# Reading bond alternation from growth with length

Consider a single chain of atoms, spaced 0.33 nm apart, in which an electron hops only between neighbours. The hopping strengths $t$ are random and independent, and all site energies are equal. At the band centre, the wave's amplitude on every second site follows from a product of hopping ratios. Its logarithmic change $S$ along the chain is therefore a random walk. After $n$ bonds the walk has spread $\sigma\sqrt n$, where $\sigma$ is the random spread of $\ln t$.

Suppose that strong and weak bonds also alternate slightly, so that the mean of $\ln t$ differs by $\delta$ from one bond to the next. The walk then drifts by $\delta n/2$. Can $\delta$ be recovered from the mean size $\langle|S|\rangle$, averaged over many such chains?

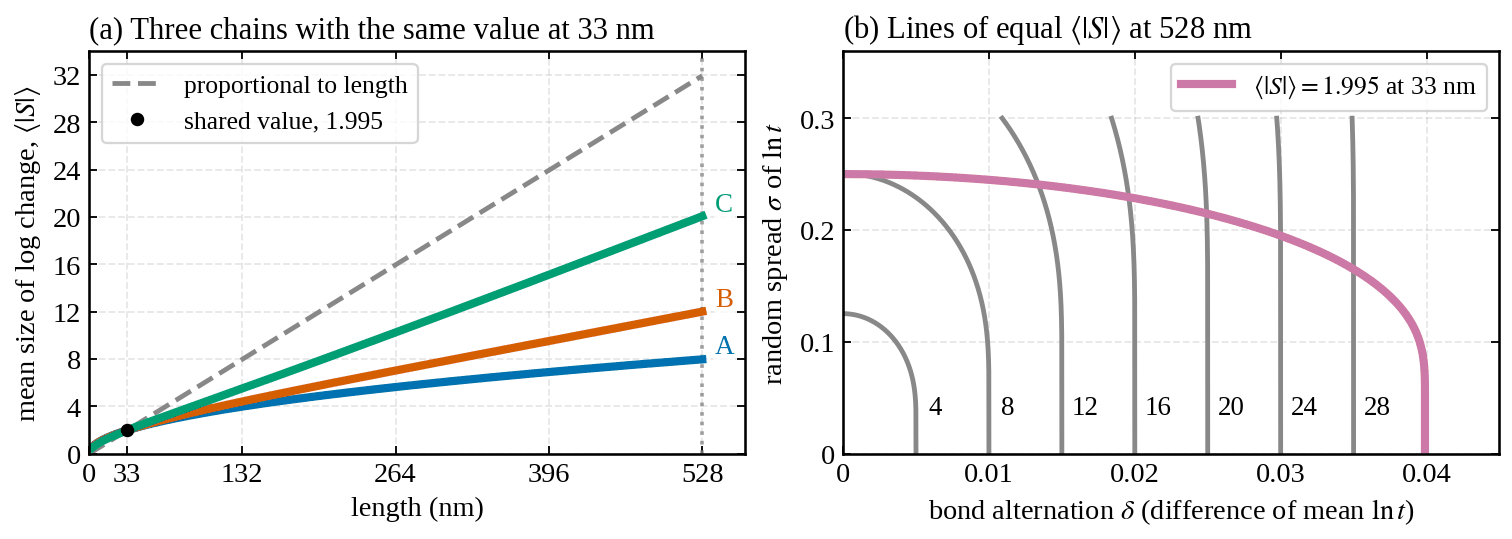

At 33 nm, or 100 bonds, the three model chains in panel (a) agree. One measurement there allows every pair $(\delta,\sigma)$ on the pink line in panel (b). The growth beyond that point separates them. Curve A keeps bending: sixteen times the length gives only four times the value, as a walk without drift requires.

Curve C soon becomes nearly straight. Over its last 264 nm, which is 800 bonds, it rises by about 10. If drift supplies this rise,

$$\frac{\delta}{2}\approx\frac{10}{800},\qquad \delta\approx0.025 .$$

Now find $\sigma$. In panel (b), follow the grey line for 20 (each number stands just to the right of its line) up to the pink line, and read the height of the crossing. It lies below the pink line's starting height at $\delta=0$, because drift already provides part of the shared value at 33 nm. The grey line is almost vertical at the crossing, while the pink line is much flatter. The long chain therefore fixes mainly $\delta$, and the short one then fixes $\sigma$.

Curve B shows how far the slope can be trusted. It also looks straight over the last 264 nm, where it rises by about 5, so the same estimate gives $\delta\approx0.0125$. Its crossing in panel (b), on the line for 12, lies a little further to the right. The slope falls short because drift has not yet won: at 528 nm, $\delta n/2$ and $\sigma\sqrt n$ are both near 10, and some chains still have an $S$ opposite in sign to the drift. A curve can thus look straight before its slope has settled at $\delta/2$. The crossing needs no such settling, since it uses the full mean of a drifting Gaussian walk at both lengths.

Both methods rely on the equal site energies. Random site energies would also make $\langle|S|\rangle$ grow in proportion to length in long chains, so a straight rise alone does not prove that the bonds alternate.